**Finite-size correction to simulated reorganisation energies**

**Statement.** One molecule changes its charge by ±e in a cubic cell of edge L. The cell is repeated periodically, a uniform background neutralises it, and the Ewald sum omits the term k = 0. The medium is linear and uniform, with permittivity ε_op for its fast (electronic) response and ε_s > ε_op for its full static response. The charge sits on a spherical shell of radius a < L/2. Then

λ(∞) = λ(L) + (1/ε_op − 1/ε_s) · e²/(8πε₀) · [ξ/L − 4πa²/(3L³)], with ξ = 2.837.

For a molecule that starts neutral, the redox free energy obeys the same formula with 1/ε_s in place of (1/ε_op − 1/ε_s). If the electron moves from a donor to an acceptor at distance R inside the same cell, the 1/L term cancels and the leading error is proportional to R²/L³.

**Conventions.** SI units are used. K = e²/(8πε₀) and γ = 1/ε_op − 1/ε_s. λ denotes the medium part of the reorganisation energy. The medium fills the whole cell, including the inside of the shell. Energies are per cell.

**Problem 1. Reorganisation energy from two charging energies**

A charge distribution ρ₀ changes to ρ₁ = ρ₀ + Δρ. Let W_op and W_s be the energies needed to build up Δρ alone in media of permittivity ε_op and ε_s. Show that

λ = W_op − W_s,

and that λ and the free energy of the change, ΔA, are half the difference and half the sum of the mean vertical energy gaps in the two states.

*Solution.* λ is the free energy of the final charge state with the slow polarisation still adapted to ρ₀, minus its free energy after the slow polarisation has relaxed.

Let φ₀ be the equilibrium potential of ρ₀, and let J collect the energy of the electronic change that depends neither on the medium nor on L. Add Δρ while the slow polarisation is frozen. The potential starts at φ₀ and grows linearly with the added charge through the fast response, so the work is

G₀ = J + ∫Δρ φ₀ + W_op.

This is the vertical gap in the initial state. If the slow polarisation follows reversibly, the work is instead

ΔA = J + ∫Δρ φ₀ + W_s.

Both paths end with the charge ρ₁. Their end states differ by the relaxation of the slow polarisation, so λ = G₀ − ΔA = W_op − W_s.

In the final state the equilibrium potential is φ₁ = φ₀ + φ_s, where φ_s is the static potential of Δρ and ∫Δρ φ_s = 2W_s. Removing Δρ with the slow polarisation frozen releases

G₁ = J + ∫Δρ φ₁ − W_op = J + ∫Δρ φ₀ + 2W_s − W_op.

Hence (G₀ − G₁)/2 = W_op − W_s = λ, and (G₀ + G₁)/2 = J + ∫Δρ φ₀ + W_s = ΔA.

**Problem 2. Potential near a charge of the lattice**

Let ψ(r) be the periodic function of zero mean that satisfies

∇²ψ = −4π [Σₙ δ(r − nL) − 1/L³],

where n runs over all vectors with integer components. Show that for |r| < L

ψ(r) = 1/r − ξ/L + 2πr²/(3L³) + h(r),

where ξ is a pure number and h is a harmonic function of order r⁴/L⁵ at small r. Express the energy of a charge distribution through ψ.

*Solution.* Inside |r| < L the sole point charge is the one at the origin. The function χ = ψ − 1/r is therefore regular there and obeys ∇²χ = 4π/L³. Since ∇²r² = 6, the term 2πr²/(3L³) accounts for this source, and what remains is harmonic. Its value at the origin is called −ξ/L. Because ψ is 1/L times a function of r/L, ξ does not depend on L.

The rest, h, vanishes at the origin and has the symmetry of the cube. Reflections x → −x, y → −y and z → −z permit even powers of each coordinate alone, which excludes degrees 1 and 3. At degree 2, exchange of the axes leaves a multiple of r², which is harmonic only if its coefficient is zero. Thus h starts at degree 4.

In a medium of permittivity ε, the distribution ρ in each cell, together with its background, has the energy

W = 1/(8πε₀ε) ∬ ρ(r) ρ(r′) ψ(r − r′) d³r d³r′.

The background adds nothing to this integral because ψ has zero mean. Omitting k = 0 from the Ewald sum is the same choice of zero mean.

**Problem 3. The lattice constant ξ**

Show that

ξ = 3 − Σ′ₙ [erfc(√π n)/n + exp(−πn²)/(πn²)],

where n = |n| and the prime omits n = 0. Evaluate the sum.

*Solution.* Set L = 1. The Fourier coefficient of ψ at k = 2πm is 4π/k² = 1/(πm²), which equals ∫₀^∞ exp(−πm²t) dt. Also, 1/r = ∫₀^∞ t^(−3/2) exp(−πr²/t) dt. Subtracting the two representations and letting r → 0 gives

−ξ = ∫₀^∞ [θ(t)³ − 1 − t^(−3/2)] dt, with θ(t) = Σₘ exp(−πm²t), m over all integers.

Split the integral at t = 1.

• For t > 1, the terms of θ³ − 1 integrate to Σ′ exp(−πn²)/(πn²), and −t^(−3/2) integrates to −2.

• For t < 1, Poisson summation gives θ(t)³ = t^(−3/2) Σₙ exp(−πn²/t). The term n = 0 cancels the subtracted t^(−3/2). The constant −1 integrates to −1. With u = 1/t each remaining term becomes ∫₁^∞ u^(−1/2) exp(−πn²u) du = erfc(√π n)/n.

Adding the parts gives the stated formula. There are 6, 12, 8, 6, 24 and 24 vectors with n² = 1, 2, 3, 4, 5 and 6. Summed over these,

ξ = 2.8373.

**Problem 4. The half-reaction**

The charge ±e is spread evenly over a shell of radius a < L/2. Show that its charging energy in a medium of permittivity ε is

W = (K/ε) B(L), with B(L) = 1/a − ξ/L + 4πa²/(3L³),

and derive the correction to λ.

*Solution.* By Problem 2, W is K/ε times the mean of ψ over all pairs of points on the shell. For two independent random points on a sphere of radius a, the distance d has the probability density d/(2a²) on 0 < d < 2a. Therefore

⟨1/d⟩ = 1/a and ⟨d²⟩ = 2a².

These means supply the first and third terms of B, and the constant −ξ/L passes through unchanged.

The harmonic part drops out. Fix one point r on the shell and average h(r − r′) over the other point r′. The argument runs over a sphere of radius a centred at r, which lies within |r| < L because 2a < L. By the mean value theorem for harmonic functions the average is h(r). Averaging h(r) over the shell gives h(0) = 0.

Problem 1 now yields λ(L) = γK B(L). For L → ∞, B tends to 1/a, so λ(∞) = γK/a. Subtraction gives

λ(∞) = λ(L) + γK [ξ/L − 4πa²/(3L³)].

The leading correction, γKξ/L, is independent of a. The bracket is positive for a < L/2, since 4πa²/(3L²) < π/3 < ξ. The periodic cell thus gives too small a λ. For a charge change Δq, the factor e² in K is replaced by (Δq)².

**Problem 5. The redox free energy**

Show that for a molecule that starts neutral

ΔA(∞) = ΔA(L) + (K/ε_s) [ξ/L − 4πa²/(3L³)],

and compare this error with that of λ.

*Solution.* For ρ₀ = 0 the potential φ₀ vanishes, and Problem 1 gives ΔA = J + W_s = J + (K/ε_s) B(L). Subtracting the limit L → ∞ gives the formula.

The vertical gaps show where the screening comes from. They are

G₀ = J + (K/ε_op) B(L),
G₁ = J + K (2/ε_s − 1/ε_op) B(L).

Each gap contains 1/ε_op. In half their sum this part cancels and 1/ε_s is left. In half their difference it adds up, and γ is left. The error of λ is therefore that of ΔA multiplied by the factor

γ ε_s = ε_s/ε_op − 1.

If the molecule carries q₀ before and q₁ after the change, on the same shell, the term ∫Δρ φ₀ contributes 2q₀(q₁ − q₀) B/(8πε₀ε_s). The factor e² in the error of ΔA then becomes q₁² − q₀², whereas in the error of λ it becomes (q₁ − q₀)².

**Problem 6. Donor and acceptor in the same cell**

An electron moves from a donor shell of radius a_D to an acceptor shell of radius a_A. Their centres are separated by the vector R, with a_D + a_A ≤ R and R + a_D + a_A < L. Show that

λ(L) = λ(∞) − γK [4πR²/(3L³) + 2h(R)],

so that the leading error is −γe²R²/(6ε₀L³).

*Solution.* Δρ consists of +e on the donor shell and −e on the acceptor shell. Its energy in a medium ε is K/ε times

B_D + B_A − 2⟨ψ⟩,

where B_D and B_A are the function B of Problem 4 for the two radii, and ⟨ψ⟩ is the mean over one point on each shell. Shells that do not overlap interact like point charges at their centres, and the mean squared distance is R² + a_D² + a_A². Applying the mean value theorem twice to h gives h(R). Hence

⟨ψ⟩ = 1/R − ξ/L + 2π(R² + a_D² + a_A²)/(3L³) + h(R).

In the combination B_D + B_A − 2⟨ψ⟩ the terms in ξ cancel, and so do those in a_D² and a_A². What remains is

1/a_D + 1/a_A − 2/R − 4πR²/(3L³) − 2h(R).

Multiplication by γK gives λ(L). The first three terms form λ(∞) = γK (1/a_D + 1/a_A − 2/R).

Since h(R) is of order R⁴/L⁵, the R² term leads for R ≪ L. Inserting K turns it into −γe²R²/(6ε₀L³). If λ is averaged over all directions of R relative to the cell axes, h(R) averages to h(0) = 0 and the R² term is the whole error.

**Problem 7. Reduction of ethylene carbonate in a solvent box**

A model of the half-reaction EC + e⁻ → EC⁻ places one ethylene carbonate molecule (EC) in a box of carbonate electrolyte solvent without dissolved salt. The assumed parameters are ε_op = 2.0, ε_s = 60 and a shell radius a = 0.35 nm. Two readings of λ, made up for this exercise, are 0.52 eV at L = 2.0 nm and 0.67 eV at L = 3.0 nm.

(a) Find λ(∞) from each reading.
(b) Find the finite-size correction to the reduction free energy at L = 2.0 nm.
(c) Find the correction to λ at L = 2.0 nm if the solvent model has fixed charges and the same ε_s.
(d) Find the error of λ for electron transfer from EC⁻ to a second EC at an assumed distance R = 0.8 nm, averaged over the directions of R.

*Solution.* The parameters give γ = 0.483 and K = 0.720 eV nm.

(a) The terms of Problem 4, in eV, are:

| L (nm) | λ(L) | γKξ/L | γK·4πa²/(3L³) | λ(∞) |
|---|---|---|---|---|
| 2.0 | 0.52 | 0.494 | 0.0223 | 0.991 |
| 3.0 | 0.67 | 0.329 | 0.00661 | 0.993 |

The raw readings differ by 150 meV. With the 1/L term alone the two results differ by 15 meV, and with both terms by 1.1 meV. The model's reorganisation energy for an isolated molecule is thus 0.99 eV, the mean of the two corrected readings.

(b) Problem 5 gives ΔA(∞) − ΔA(L) = 16.3 meV. The correction to λ in the same box is larger by the factor ε_s/ε_op − 1 = 29.0.

(c) Fixed charges have no electronic response, so W_op is the energy in vacuum and ε_op = 1. The correction to λ becomes 0.959 eV, compared with 0.471 eV for the polarisable model. The value of ε_op in the formula is that of the simulated medium.

(d) The two shells do not overlap, and R + 2a is smaller than L in both boxes, so Problem 6 applies. The error λ(L) − λ(∞) is −0.117 eV at L = 2.0 nm and −0.0346 eV at L = 3.0 nm. For the half-reaction the corresponding errors are −0.471 eV and −0.323 eV. Moving the electron within the cell, instead of adding it to the cell, reduces the error in both boxes.

The plot below shows the size of both errors against L on logarithmic axes, for ε_op = 2.0, ε_s = 60, a = 0.35 nm and R = 0.8 nm, with the donor–acceptor error averaged over the directions of R. The error of the half-reaction falls nearly as 1/L and that of the transfer within the cell as 1/L³, so the two curves move apart as the box grows.

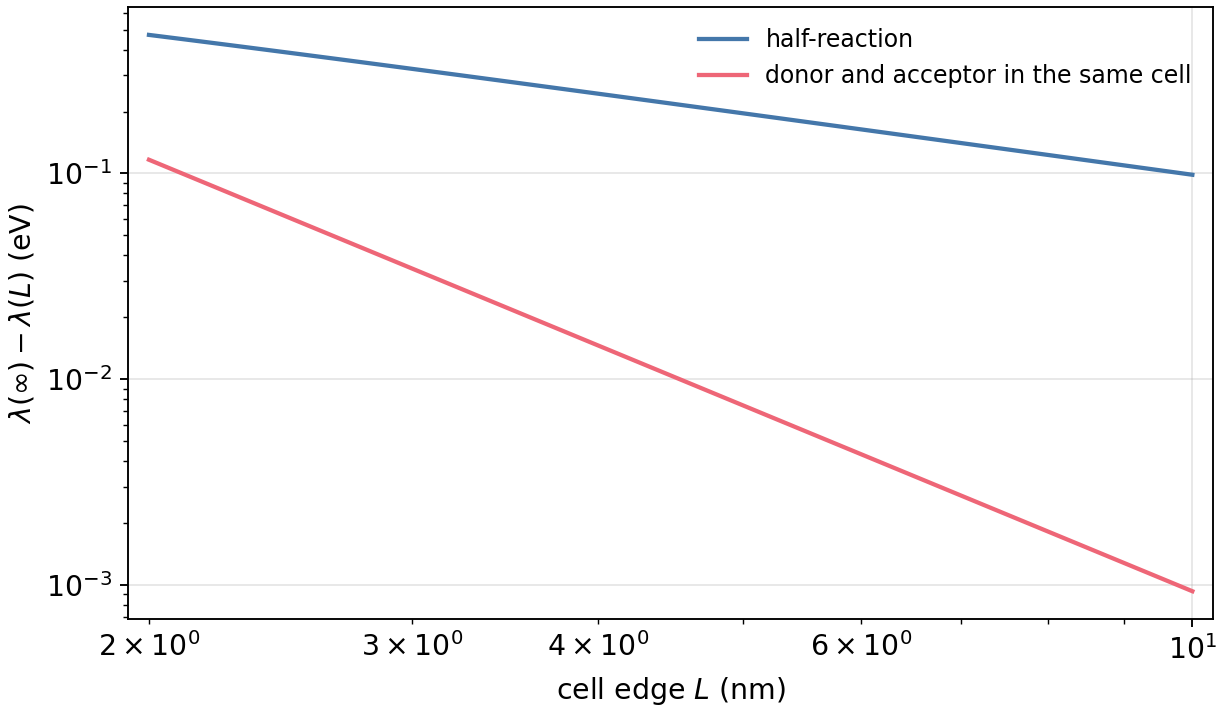

